# SU(2) spin coherent states

**Conventions.** Spin operators are measured in units of $\hbar$, so that $[S_x,S_y]=iS_z$ and $S_\pm=S_x\pm iS_y$. The spin quantum number $S$ is a positive integer or half-integer. A direction is written $\mathbf n=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$. With

$$\mathbf e_1=(\cos\theta\cos\varphi,\ \cos\theta\sin\varphi,\ -\sin\theta),\qquad \mathbf e_2=(-\sin\varphi,\ \cos\varphi,\ 0),$$

the triad $(\mathbf e_1,\mathbf e_2,\mathbf n)$ is orthonormal and right-handed. We abbreviate $c=\cos(\theta/2)$ and $s=\sin(\theta/2)$. For $0\le\theta<\pi$ the spin coherent state is defined by

$$|\mathbf n\rangle=(1+|\zeta|^2)^{-S}\,e^{\zeta S_-}|S,S\rangle,\qquad \zeta=\tan(\theta/2)\,e^{i\varphi}. \tag{1}$$

## Problem 1. A spin as 2S identical bosons

Two boson modes obey $[a,a^\dagger]=[b,b^\dagger]=1$, operators of different modes commute, and $|\mathrm{vac}\rangle$ is the vacuum. Show that

$$S_+=a^\dagger b,\qquad S_-=b^\dagger a,\qquad S_z=\tfrac12(a^\dagger a-b^\dagger b)$$

represent a spin $S$ on the states with $2S$ bosons. Then show that in $|\mathbf n\rangle$ all these bosons occupy one mode, and that the state is normalised.

**Solution.** The boson commutators give $[S_+,S_-]=2S_z$ and $[S_z,S_\pm]=\pm S_\pm$, which is the spin algebra. All three operators conserve $N=a^\dagger a+b^\dagger b$, and

$$\mathbf S^2=S_-S_++S_z^2+S_z=\frac N2\left(\frac N2+1\right).$$

Hence $N=2S$. The state with $k$ bosons in mode $b$ has $m=S-k$:

$$|S,S-k\rangle=\frac{(a^\dagger)^{2S-k}(b^\dagger)^k}{\sqrt{(2S-k)!\,k!}}\,|\mathrm{vac}\rangle,\qquad k=0,\dots,2S. \tag{2}$$

This fixes the phases, with $S_-|S,m\rangle=\sqrt{(S+m)(S-m+1)}\,|S,m-1\rangle$.

Since $[S_-,a^\dagger]=b^\dagger$ and $[S_-,b^\dagger]=0$, the commutator series ends after its second term:

$$e^{\zeta S_-}a^\dagger e^{-\zeta S_-}=a^\dagger+\zeta b^\dagger .$$

Apply this to each factor of $(a^\dagger)^{2S}$ in $|S,S\rangle$ and use $S_-|\mathrm{vac}\rangle=0$. The prefactor in (1) equals $c^{2S}$, which supplies one factor $c$ per boson. Therefore

$$|\mathbf n\rangle=\frac{(\alpha^\dagger)^{2S}}{\sqrt{(2S)!}}\,|\mathrm{vac}\rangle,\qquad \alpha^\dagger=c\,a^\dagger+s\,e^{i\varphi}b^\dagger. \tag{3}$$

Because $[\alpha,\alpha^\dagger]=c^2+s^2=1$, this is a normalised number state of the single mode $\alpha$. Equation (3) also extends the definition to $\theta=\pi$, where it gives $|S,-S\rangle$ up to a phase.

## Problem 2. Binomial weights

Find the probability $P_m$ of the result $m$ when $S_z$ is measured in $|\mathbf n\rangle$, and the mean and variance of $S_z$.

**Solution.** Expand (3) by the binomial theorem and compare with (2):

$$|\mathbf n\rangle=\sum_{k=0}^{2S}\binom{2S}{k}^{1/2}c^{2S-k}s^k e^{ik\varphi}\,|S,S-k\rangle. \tag{4}$$

With $p=s^2=(1-\cos\theta)/2$ the squared moduli are

$$P_m=\binom{2S}{S-m}\,p^{\,S-m}(1-p)^{S+m}. \tag{5}$$

The number $k=S-m$ is thus binomially distributed, with $2S$ trials of probability $p$. Its generating function is $\langle t^k\rangle=(1-p+pt)^{2S}$. Two derivatives at $t=1$ give $\langle k\rangle=2Sp$ and $\langle k(k-1)\rangle=2S(2S-1)p^2$, so that $\operatorname{Var}k=2Sp(1-p)$. It follows that

$$\langle S_z\rangle=S\cos\theta,\qquad \operatorname{Var}S_z=\frac S2\sin^2\theta .$$

## Problem 3. Mean spin and transverse fluctuations

Show that $\langle\mathbf S\rangle=S\mathbf n$ and that each spin component perpendicular to $\mathbf n$ has variance $S/2$. Show that the coherent states are the states of least total variance.

**Solution.** With the column $\psi=(a,b)^T$ and the Pauli matrices, $\mathbf S=\frac12\psi^\dagger\boldsymbol\sigma\psi$. Introduce the orthonormal spinors

$$u=\begin{pmatrix}c\\ s\,e^{i\varphi}\end{pmatrix},\qquad v=\begin{pmatrix}-s\\ c\,e^{i\varphi}\end{pmatrix}.$$

Then $\alpha=u^\dagger\psi$ is the mode of (3), $\beta=v^\dagger\psi$ is an independent boson mode, and $\psi=u\alpha+v\beta$. Multiplying out gives $u^\dagger\boldsymbol\sigma u=\mathbf n$, $v^\dagger\boldsymbol\sigma v=-\mathbf n$ and $v^\dagger\boldsymbol\sigma u=\mathbf w$, where $\mathbf w=\mathbf e_1+i\mathbf e_2$. Hence

$$\mathbf S=\tfrac12\,\mathbf n\,(\alpha^\dagger\alpha-\beta^\dagger\beta)+\tfrac12\,\mathbf w\,\beta^\dagger\alpha+\tfrac12\,\mathbf w^*\alpha^\dagger\beta. \tag{6}$$

Let $|\mathbf n;j\rangle$ be the normalised state with $j$ bosons in $\beta$ and $2S-j$ in $\alpha$, built as in (2). It is an eigenstate of $\mathbf n\cdot\mathbf S$ with eigenvalue $S-j$, and $|\mathbf n;0\rangle=|\mathbf n\rangle$. Equation (6) gives

$$\mathbf S\,|\mathbf n\rangle=S\,\mathbf n\,|\mathbf n\rangle+\sqrt{S/2}\;\mathbf w\,|\mathbf n;1\rangle. \tag{7}$$

Projection on $|\mathbf n\rangle$ yields

$$\boxed{\langle\mathbf S\rangle=S\,\mathbf n.}$$

For a real unit vector $\mathbf e$, the mean of $(\mathbf e\cdot\mathbf S)^2$ is the squared norm of $\mathbf e\cdot\mathbf S|\mathbf n\rangle$. Since $|\mathbf e\cdot\mathbf w|^2=1-(\mathbf e\cdot\mathbf n)^2$,

$$\langle(\mathbf e\cdot\mathbf S)^2\rangle=S\left(S-\tfrac12\right)(\mathbf e\cdot\mathbf n)^2+\frac S2. \tag{8}$$

Subtracting the squared mean leaves

$$\boxed{\operatorname{Var}(\mathbf e\cdot\mathbf S)=\frac S2\left[1-(\mathbf e\cdot\mathbf n)^2\right].}$$

The variance is zero along $\mathbf n$ and $S/2$ along every transverse direction. The choice $\mathbf e=\hat{\mathbf z}$ reproduces Problem 2. The standard deviations along $\mathbf e_1$ and $\mathbf e_2$ have the product $S/2$, which equals the Robertson lower bound $\frac12|\langle\mathbf n\cdot\mathbf S\rangle|$.

In an arbitrary normalised state the three Cartesian variances add up to $S(S+1)-|\langle\mathbf S\rangle|^2$. Choose $\mathbf n$ along $\langle\mathbf S\rangle$, or arbitrarily if this vector vanishes. Then $|\langle\mathbf S\rangle|=\langle\mathbf n\cdot\mathbf S\rangle\le S$. The largest eigenvalue $S$ of $\mathbf n\cdot\mathbf S$ is nondegenerate and belongs to $|\mathbf n\rangle$. The total variance is therefore at least $S$, with equality if and only if the state is coherent.

## Problem 4. Overlap and Gaussian limit

Calculate $|\langle\mathbf n|\mathbf n'\rangle|^2$ and find its form for large $S$.

**Solution.** Insert (4) for both states, with primes marking the quantities of $\mathbf n'$, and sum by the binomial theorem:

$$\langle\mathbf n|\mathbf n'\rangle=\left(cc'+ss'e^{i(\varphi'-\varphi)}\right)^{2S}=(u^\dagger u')^{2S}.$$

The projector on $u$ is $uu^\dagger=\frac12(1+\mathbf n\cdot\boldsymbol\sigma)$. With $\operatorname{tr}\sigma_i=0$ and $\operatorname{tr}\sigma_i\sigma_j=2\delta_{ij}$, the trace of the product of two such projectors is $|u^\dagger u'|^2=\frac12(1+\mathbf n\cdot\mathbf n')$. Thus

$$\boxed{|\langle\mathbf n|\mathbf n'\rangle|^2=\left(\frac{1+\mathbf n\cdot\mathbf n'}{2}\right)^{2S}=\cos^{4S}\frac\gamma2,} \tag{9}$$

where $\gamma$ is the angle between the directions. Two coherent states are orthogonal if and only if their directions are opposite.

Put $\gamma=x/\sqrt S$ and let $S\to\infty$ at fixed $x$. From $\ln\cos y=-y^2/2+O(y^4)$,

$$4S\ln\cos\frac{x}{2\sqrt S}\;\longrightarrow\;-\frac{x^2}{2}.$$

The squared overlap tends to the Gaussian $e^{-x^2/2}=e^{-S\gamma^2/2}$, whose angular width is $1/\sqrt S$.

## Problem 5. Resolution of the identity

With $d\Omega=\sin\theta\,d\theta\,d\varphi$, prove that on the space of spin $S$

$$\boxed{\frac{2S+1}{4\pi}\int d\Omega\;|\mathbf n\rangle\langle\mathbf n|=1.} \tag{10}$$

Use this to assign a probability density on the sphere to any normalised state $|\Psi\rangle$.

**Solution.** By (4), the matrix element of $|\mathbf n\rangle\langle\mathbf n|$ between $\langle S,S-k|$ and $|S,S-k'\rangle$ contains the factor $e^{i(k-k')\varphi}$. The integral over $\varphi$ vanishes for $k\ne k'$ and gives $2\pi$ for $k=k'$.

For the diagonal elements substitute $p=\sin^2(\theta/2)$, so that $\sin\theta\,d\theta=2\,dp$. Euler's beta integral gives

$$\int d\Omega\,|\langle S,S-k|\mathbf n\rangle|^2=4\pi\binom{2S}{k}\int_0^1p^k(1-p)^{2S-k}\,dp=4\pi\binom{2S}{k}\frac{k!\,(2S-k)!}{(2S+1)!}=\frac{4\pi}{2S+1}.$$

The result is independent of $k$, which proves (10).

Taking the expectation value of (10) in $|\Psi\rangle$ shows that the Husimi function

$$Q(\mathbf n)=\frac{2S+1}{4\pi}\,|\langle\Psi|\mathbf n\rangle|^2 \tag{11}$$

is non-negative and has integral one over the sphere.

## Problem 6. Energy surface of a model Fe adatom on Cu₂N

Represent an Fe adatom on a Cu₂N surface by an isolated model spin. The surface is assumed to act through two anisotropy constants:

$$H=DS_z^2+E\,(S_x^2-S_y^2)-hS_x,\qquad D<0,\quad 0<E<|D|. \tag{12}$$

Here $x,y,z$ are the principal axes of the anisotropy. The magnetic moment is $-g\mu_B\mathbf S$, and a field of magnitude $B$ points along $-x$, so that $h=g\mu_BB$. The assumed parameters are $S$ = 2, $D$ = −1.5 meV, $E$ = 0.3 meV and $g$ = 2. All numbers below are results of this model.

Find $\mathcal E(\mathbf n)=\langle\mathbf n|H|\mathbf n\rangle$. At $B=0$, find its minima and the barrier between them.

**Solution.** Apply (8) along each axis. The constants $S/2$ cancel in the term with $E$, leaving

$$\mathcal E(\mathbf n)=S\left(S-\tfrac12\right)\left[D\cos^2\theta+E\sin^2\theta\cos2\varphi\right]+\frac{DS}{2}-hS\sin\theta\cos\varphi. \tag{13}$$

For $S=2$ and $h=0$ this is $D+3(En_x^2-En_y^2+Dn_z^2)$. The quadratic form is stationary on the principal axes, and $D<-E<E$ fixes the character of each point:

| Direction | Character | $\mathcal E$ | Value (meV) |
|---|---|---|---|
| $\pm z$ | minimum | $4D$ | −6 |
| $\pm y$ | saddle | $D-3E$ | −2.40 |
| $\pm x$ | maximum | $D+3E$ | −0.600 |

Every path from $+z$ to $-z$ crosses the equator, where $\mathcal E\ge D-3E$. Along the meridian through $y$, the energy $D-3E+3(D+E)\cos^2\theta$ does not exceed that value. The barrier of the energy surface is therefore

$$U=3\,(|D|-E),$$

which is 3.60 meV.

Replacing $\mathbf S$ in (12) by the classical vector $S\mathbf n$ would give $S^2$ in place of $S(S-\frac12)$, and a barrier of 4.80 meV. The transverse fluctuations in (8) reduce the barrier by the factor $1-1/(2S)=3/4$.

## Problem 7. The ground state in zero field

Diagonalise (12) for $S=2$ and $B=0$. Decide whether the ground state is coherent, and evaluate its Husimi function on the three axes.

**Solution.** Write $|m\rangle$ for $|2,m\rangle$ and use $S_x^2-S_y^2=\frac12(S_+^2+S_-^2)$. The ladder elements of Problem 1 give the off-diagonal elements

$$\langle0|H|{\pm2}\rangle=\sqrt6\,E,\qquad \langle1|H|{-1}\rangle=3E,$$

and the diagonal elements are $Dm^2$. The combinations of $|1\rangle$ and $|{-1}\rangle$ have energies $D\pm3E$.

Of the states $|\pm\rangle=(|2\rangle\pm|{-2}\rangle)/\sqrt2$, the odd one is an eigenstate with energy $4D$. The even one couples to $|0\rangle$ through the block

$$\begin{pmatrix}4D&2\sqrt3\,E\\ 2\sqrt3\,E&0\end{pmatrix},$$

whose eigenvalues are $2D\pm2R$ with $R=\sqrt{D^2+3E^2}$. Since $2D-2R<4D<D-3E$, the ground state has energy $\varepsilon_0=2D-2R$ and is

$$|\Psi_0\rangle=\cos\chi\,|+\rangle-\sin\chi\,|0\rangle,\qquad \cos2\chi=\frac{|D|}{R},\quad 0<\chi<\frac\pi4 .$$

The model gives $\varepsilon_0$ = −6.17 meV and $\sin^2\chi$ = 0.0275. The first excited level coincides with the minimum $4D$ of the energy surface. It lies above the ground state by $\Delta=2(R-|D|)$ = 0.175 meV.

The weights of $m$ and $-m$ in $|\Psi_0\rangle$ are equal, so $\langle S_z\rangle=0$. The state contains no odd $m$, so $\langle S_\pm\rangle=0$. Its total variance is thus $S(S+1)=6$, against 2 for a coherent state. By Problem 3 it is not coherent.

Equation (4) gives

$$\langle\Psi_0|\mathbf n\rangle=\frac{\cos\chi}{\sqrt2}\left(c^4+s^4e^{4i\varphi}\right)-\sqrt6\,\sin\chi\;c^2s^2e^{2i\varphi}.$$

Inserting this in (11), at the poles and on the equator,

$$Q(\pm\hat{\mathbf z})=\frac{5}{8\pi}\cos^2\chi,\qquad Q\big|_{\theta=\pi/2}=\frac{5}{32\pi}\left(\cos\chi\cos2\varphi-\sqrt3\,\sin\chi\right)^2 .$$

The densities per steradian are 0.193 along $\pm z$, 0.0807 along $\pm y$ and 0.0243 along $\pm x$. The ground state has equal density at the two minima of $\mathcal E$. On the equator its density is largest at the saddles, where $\cos2\varphi=-1$.

## Problem 8. A field that makes the ground states coherent

Find the field at which a coherent state with $\varphi=0$ is an eigenstate of (12). For the model adatom, show that it is a ground state, and give its mean spin, its weights $P_m$ and its overlap with the second coherent ground state.

**Solution.** Write $H=\sum_{ij}K_{ij}S_iS_j-hS_x$ with $K=\operatorname{diag}(E,-E,D)$. To apply a second spin operator to (7), we need one more consequence of (6):

$$\mathbf S\,|\mathbf n;1\rangle=\sqrt{S/2}\;\mathbf w^*|\mathbf n\rangle+(S-1)\,\mathbf n\,|\mathbf n;1\rangle+\sqrt{S-\tfrac12}\;\mathbf w\,|\mathbf n;2\rangle .$$

Because $K$ is symmetric, the terms collect into

$$H|\mathbf n\rangle=\mathcal E(\mathbf n)|\mathbf n\rangle+\sqrt{S/2}\,\big[(2S-1)\,\mathbf n\cdot K\mathbf w-h\,w_x\big]|\mathbf n;1\rangle+\tfrac12\sqrt{S(2S-1)}\;(\mathbf w\cdot K\mathbf w)\,|\mathbf n;2\rangle ,$$

where the dot products involve no complex conjugation. For $S\ge1$, the state is an eigenstate if and only if the last two coefficients vanish.

At $\varphi=0$ we have $\mathbf n=(\sin\theta,0,\cos\theta)$ and $\mathbf w=(\cos\theta,\,i,\,-\sin\theta)$. The two conditions read

$$\cos\theta\,\big[(2S-1)(E-D)\sin\theta-h\big]=0,\qquad 2E-(E-D)\sin^2\theta=0 .$$

The second fixes $\sin^2\theta$, and $E<|D|$ makes this value smaller than one. Hence $\cos\theta\ne0$, and the first condition fixes the field:

$$\sin^2\theta_*=\frac{2E}{|D|+E},\qquad g\mu_BB_*=(2S-1)\sqrt{2E\,(|D|+E)} .$$

Taking $\theta_*<\pi/2$, both $\theta_*$ and $\pi-\theta_*$ solve the conditions. There are two coherent eigenstates, with directions $\mathbf n_\pm=(\sin\theta_*,0,\pm\cos\theta_*)$. For $S=2$, equation (13) gives their common energy

$$\varepsilon_*=4D-3(E-D)\sin^2\theta_*=4D-6E .$$

For the model adatom, $B_*$ = 26.9 T, $\theta_*$ = 35.3° and $\varepsilon_*$ = −7.80 meV. Numerical diagonalisation of the $5\times5$ matrix of (12) at this field gives $\varepsilon_*$ twice, followed by −4.63 meV, −0.600 meV and 5.83 meV. The two coherent states therefore span the ground level, which lies 3.17 meV below the next one.

The diagonalisation of (12) can be repeated at other fields with the same $S$, $D$, $E$ and $g$; the figure shows the two lowest levels, measured from the minimum of the energy surface (13), which is $\mathcal E_{\min}=4D-h^2/[3(|D|+E)]$ in this range. At $B=0$ the ground level lies $\Delta$ = 0.175 meV below $\mathcal E_{\min}$, and it reaches this value only at $B_*$ = 26.9 T, where the two levels meet. They also cross at a weaker field, but there they lie below the energy of every coherent state, so the ground states at that crossing are not coherent.

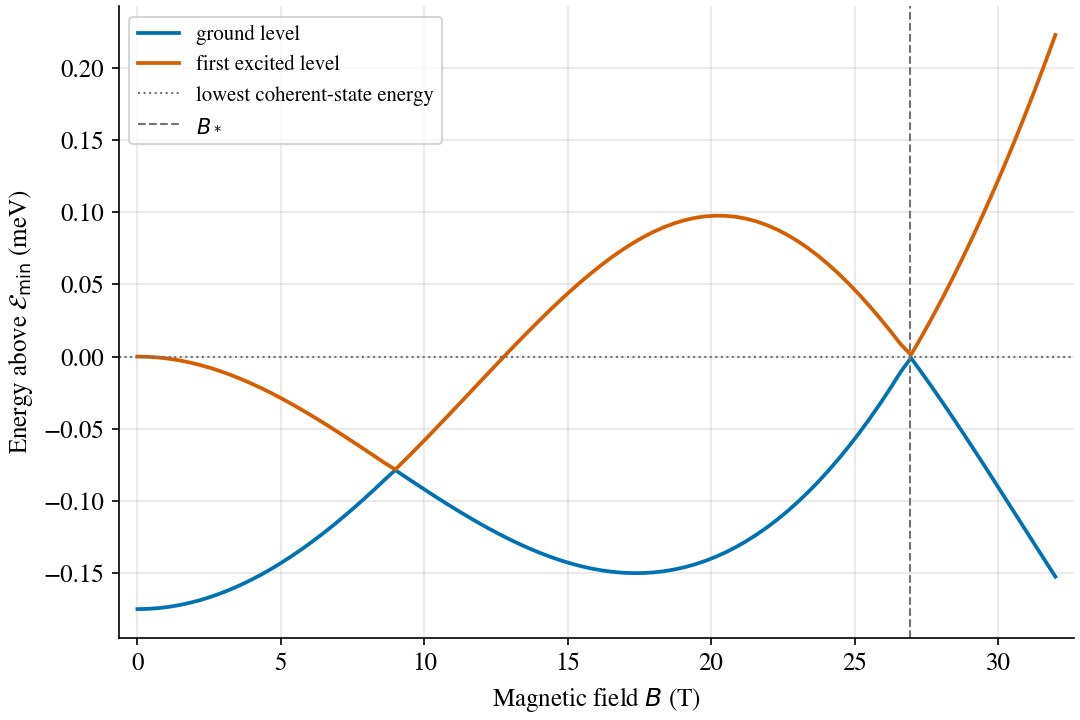

By Problem 3 their mean spins have the components $\langle S_x\rangle$ = 1.15, $\langle S_y\rangle=0$ and $\langle S_z\rangle$ = ±1.63. Each component transverse to $\mathbf n_\pm$ has variance $S/2=1$.

For $|\mathbf n_+\rangle$, equation (5) with $p$ = 0.0918 gives the following weights. Those of $|\mathbf n_-\rangle$ follow from $m\to-m$.

| $m$ | 2 | 1 | 0 | −1 | −2 |
|---|---|---|---|---|---|
| $P_m$ | 0.680 | 0.275 | 0.0417 | 0.00281 | 7.09 × 10⁻⁵ |

Finally, $\frac12(1+\mathbf n_+\cdot\mathbf n_-)=\sin^2\theta_*$, so that (9) gives

$$|\langle\mathbf n_+|\mathbf n_-\rangle|^2=\sin^8\theta_*=\left(\frac{2E}{|D|+E}\right)^4 .$$

At the field $B_*$ the model adatom thus has two degenerate, non-orthogonal coherent ground states, with squared overlap 0.0123.